Onsager dissociation from a two-level pair model

Model and conventions

A film of amorphous selenium is represented by a uniform isotropic dielectric with an assumed relative permittivity of 6, at 300 K. An electron and a hole form a pair with two levels, bound and free. F is the magnitude of a uniform field along z, q the elementary charge, ε the absolute permittivity and k the Boltzmann constant. The vector r runs from the electron to the hole, θ is its angle to the field, and u = cos θ. In units of kT the pair energy is

U = −a/r − f z, a = q²/(4πεkT), f = qF/(kT).

The relative motion is drift-diffusion with D = (μn + μp)kT/q, where the mobilities do not depend on the field. The bound level sits at r = 0 and captures every pair that arrives there. It releases pairs at a field-independent rate ν, at a small separation s and in random directions. If p is the probability that a released pair escapes to infinity, the dissociation constant is K = ν⟨p⟩, with the average taken over directions.

Closed solution

The escape probability obeys the backward equation ∇²p − ∇U·∇p = 0, with p = 0 at the origin and p = 1 at infinity. With

A = a/r, B = f r(1 + u)/2,

the solution is

p = e^(−B) ∫_A^∞ e^(−t) I0(2√(Bt)) dt.

To verify this, define Sn = e^(−A−B) (A/B)^(n/2) In(2√(AB)). Then ∂p/∂A = −S0 and ∂p/∂B = S1, and the chain rule turns the left side of the backward equation into

(f/r)(B S2 + S1 − A S0).

This vanishes by the recurrence I0(x) − I2(x) = (2/x) I1(x) at x = 2√(AB). As r → 0, A → ∞ and B → 0, so p → 0. The integral from t = 0 to ∞ equals e^B, hence

1 − p = e^(−B) ∫_0^A e^(−t) I0(2√(Bt)) dt ≤ A,

because I0(x) ≤ e^x and 2√(Bt) ≤ B + t. Thus p → 1 at infinity in every direction.

Two angular functions

To first order in F the integral gives

p = e^(−a/r) [1 + b(1 + cos θ)], b = af/2 = q³F/(8πεk²T²).

The functions 1 and cos θ therefore suffice at this order. The average over directions gives K(F)/K(0) = 1 + b for any s.

All orders in the field

At zero field p = e^(−a/s). Putting t = A + w gives, at r = s,

p e^(a/s) = e^(−B) ∫_0^∞ e^(−w) I0(2√(B(A + w))) dw.

As s → 0, B → 0 while AB = b(1 + u) stays fixed, so the right side tends to I0(2√(b(1 + u))). The series I0(2√y) = Σ y^m/(m!)² and the average of (1 + u)^m, which is 2^m/(m + 1), give

K(F)/K(0) = Σ (2b)^m/[m!(m + 1)!] = I1(√(8b))/√(2b) = 1 + b + b²/3 + …

This is Onsager's general statement. For large b, I1(x) → e^x/√(2πx) yields

K(F)/K(0) → √(2/π) (8b)^(−3/4) exp(βPF√F/(kT)), βPF = √(q³/(πε)).

The exponent is the Poole–Frenkel barrier lowering divided by kT: along the field, −a/z − fz has its maximum −2√(af) = −√(8b) at z = √(a/f).

Recombination

For the reverse process, let the pair density c be uniform. The flux −D(∇c + c∇U) has zero divergence for r > 0, since ∇²U = 0 there. The ratio of c to the Boltzmann factor e^(−U) vanishes as r → 0, which corresponds to an empty bound level. The inward flux through a sphere is

2πr²Dc ∫_−1^1 (a/r² − fu) du = 4πDac.

The field term integrates to zero, so the recombination constant is kr = 4πDa = q(μn + μp)/ε, independent of F.

Numbers and comparison

The model has a = 9.28 nm. The release distances 1 nm and 0.01 nm are assumed. The table lists K(F)/K(0) for the two-level model at these distances, for the general statement (s → 0) and for its large-b form.

F (V/nm) | b | s = 1 nm | s = 0.01 nm | s → 0 | large-b form
0.01 | 1.80 | 3.78 | 4.25 | 4.26 | 4.79
0.1 | 18.0 | 259 | 2900 | 2980 | 3080

In both rows the smaller release distance brings the model closer to the general value from below. The large-b form lies above the general value, with a smaller relative excess at the higher field.

With increasing field, the general statement rises away from the first-order result 1 + b and approaches the large-b form from below, while the two-level model with s = 1 nm falls further and further behind it. The curves show K(F)/K(0) against F at a fixed temperature of 300 K and a relative permittivity of 6.

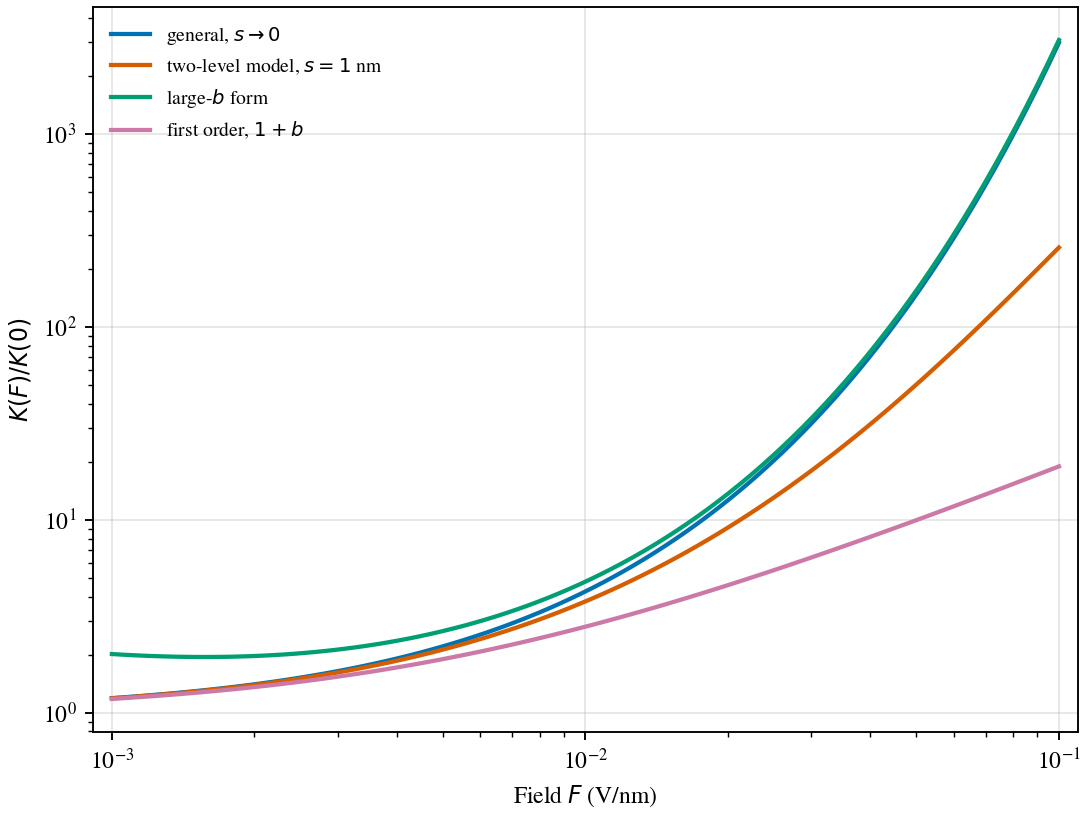

If the bound density N is held fixed and the free densities are equal, n = p_h, the steady balance KN = kr n² makes n proportional to √K. In the limit s → 0, the higher field then multiplies the free density of the model film by 54.6 relative to zero field.